# How long must the ladder be? Freezing the step rate in diatomic dissociation

A model diatomic process gas is dilute in nitrogen at 1200 K. Its vibration is a harmonic ladder with an assumed quantum $h\nu$ of 25 meV. Reaching level $M=N+1$ counts as dissociation, with $M$ assumed to be 60. Nitrogen collisions at fixed density drive single-quantum steps with Landau–Teller rates. With $\theta=h\nu/k_BT$ and $q=e^{-\theta}$,

$$k(n\to n-1)=n\,k_{10},\qquad k(n\to n+1)=(n+1)\,k_{10}\,q .$$

The result under study is

$$k_\infty=M\,k_{10}(1-q)^2q^{M}.$$

The assumption to examine is that the ladder is long enough for the factor $n$ in the step rates to be frozen at its top value $M$.

## Step 1: the flux without the assumption

Return each dissociated molecule to level 0, so that the bound population stays at 1. The steady flux $J$ is then the rate constant $k$, and it is the same through every step:

$$J=(n+1)k_{10}\,(q\,p_n-p_{n+1}),\qquad p_M=0 .$$

**Pause and predict.** Which substitution turns the bracket into a plain difference?

Put $p_n=q^nf_n$. Then $J=(n+1)k_{10}q^{n+1}(f_n-f_{n+1})$, and summing down from $f_M=0$ gives

$$f_n=\frac{J}{k_{10}}\sum_{j=n+1}^{M}\frac{q^{-j}}{j}.$$

Now impose $\sum_{n=0}^{N}q^nf_n=1$. Exchanging the two sums leaves $\sum_{n=0}^{j-1}q^n=(1-q^j)/(1-q)$ inside, so

$$\frac1k=\frac{1}{k_{10}(1-q)}\sum_{j=1}^{M}\frac{q^{-j}-1}{j}.$$

## Step 2: find the assumption

Count rungs from the top, $j=M-i$, and compare with $k_\infty$:

$$\frac{k_\infty}{k}=(1-q)\sum_{i=0}^{M-1}\frac{q^i-q^M}{1-i/M}.$$

**Pause and predict.** What must be done to this sum to make it equal 1?

Replace the denominator by 1, drop $q^M$, and extend the geometric sum to infinity. The first move is the frozen step rate: every rung is treated as if $j=M$. The other two belong to the same long-ladder limit, $M\to\infty$ at fixed $q<1$.

## Step 3: let the step rate vary

**Pause and predict.** Lower rungs have smaller step rates. Does restoring them raise or lower $k$?

Each denominator $1-i/M$ with $i>0$ is below 1, so restoring it increases the sum and lowers $k$. To find by how much, use

$$\frac{1}{1-x}=1+x+\frac{x^2}{1-x},\qquad x=\frac iM .$$

The weights $(1-q)q^i$ have unit sum over all $i\ge0$, and their mean is

$$\bar n=(1-q)\sum_{i=0}^{\infty}i\,q^i=\frac{q}{1-q}=\frac{1}{e^\theta-1}.$$

Three pieces remain to be bounded:

- For $i\le M/2$, the last term of the expansion is at most $2i^2/M^2$, so its weighted sum is of order $M^{-2}$.
- For $i>M/2$, that term is at most $M$, while the total weight is at most $q^{M/2}$.
- The $q^M$ term contributes at most $M^2q^M$ in magnitude, and the tails added to the first two sums also vanish exponentially, up to powers of $M$.

Hence $k_\infty/k=1+\bar n/M+O(M^{-2})$, and inversion gives

$$\boxed{k=k_\infty\left[1-\frac{\bar n}{M}+O(M^{-2})\right]}$$

To first order, the prefactor $M$ becomes $M-\bar n$, the weighted mean position of the contributing rungs.

The same $\bar n$ governs energy relaxation. On the infinite ladder without absorption,

$$\frac{d\langle n\rangle}{dt}=k_{10}\big[q(\langle n\rangle+1)-\langle n\rangle\big]=-k_{10}(1-q)\big(\langle n\rangle-\bar n\big),$$

so the mean energy relaxes with $1/\tau=k_{10}(1-q)$.

## Step 4: put in the numbers

For the model gas, $\theta$ is 0.242 and $\bar n$ is 3.66.

**Pause and predict.** Estimate $\bar n/M$ before reading on.

| Quantity | Value |
|---|---|
| First-order reduction of $k$, $\bar n/M$ | 6.09 % |
| Reduction from the full sum, $1-k/k_\infty$ | 6.71 % |

The rate $k_{10}$ cancels from both entries. The full reduction is the larger one.

Both reductions shrink as the ladder lengthens, and the first-order estimate closes in on the full sum from below. They are plotted against the top level $M$, with the temperature held at 1200 K and the quantum at 25 meV; the vertical line marks the model gas.

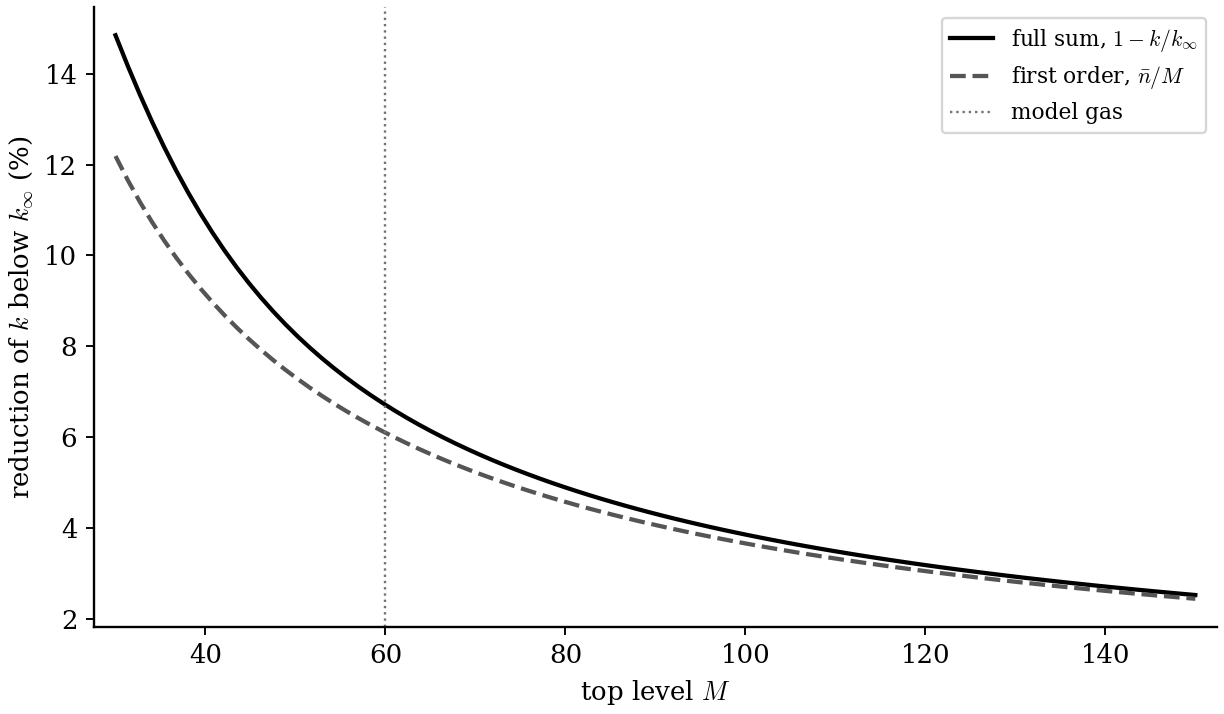

The equilibrium flux uses the infinite-ladder population $(1-q)q^N$ at level $N$, which gives $k_{eq}=Mk_{10}(1-q)q^M$. The frozen-rate result has $k_\infty/k_{eq}=1-q$, here 0.215. The full sum lowers this ratio to 0.200.

## Step 5: test your understanding

**Pause and predict.** Double the temperature, keeping $h\nu$ and $M$ fixed. Does the first-order correction double?

It more than doubles. Since $e^\theta-1=(e^{\theta/2}-1)(e^{\theta/2}+1)$,

$$\frac{\bar n(2T)}{\bar n(T)}=1+e^{\theta/2}>2 .$$

The first-order reduction becomes 13.0 %: a hotter gas draws on more rungs below the top, so the ladder must be longer for the same accuracy at first order.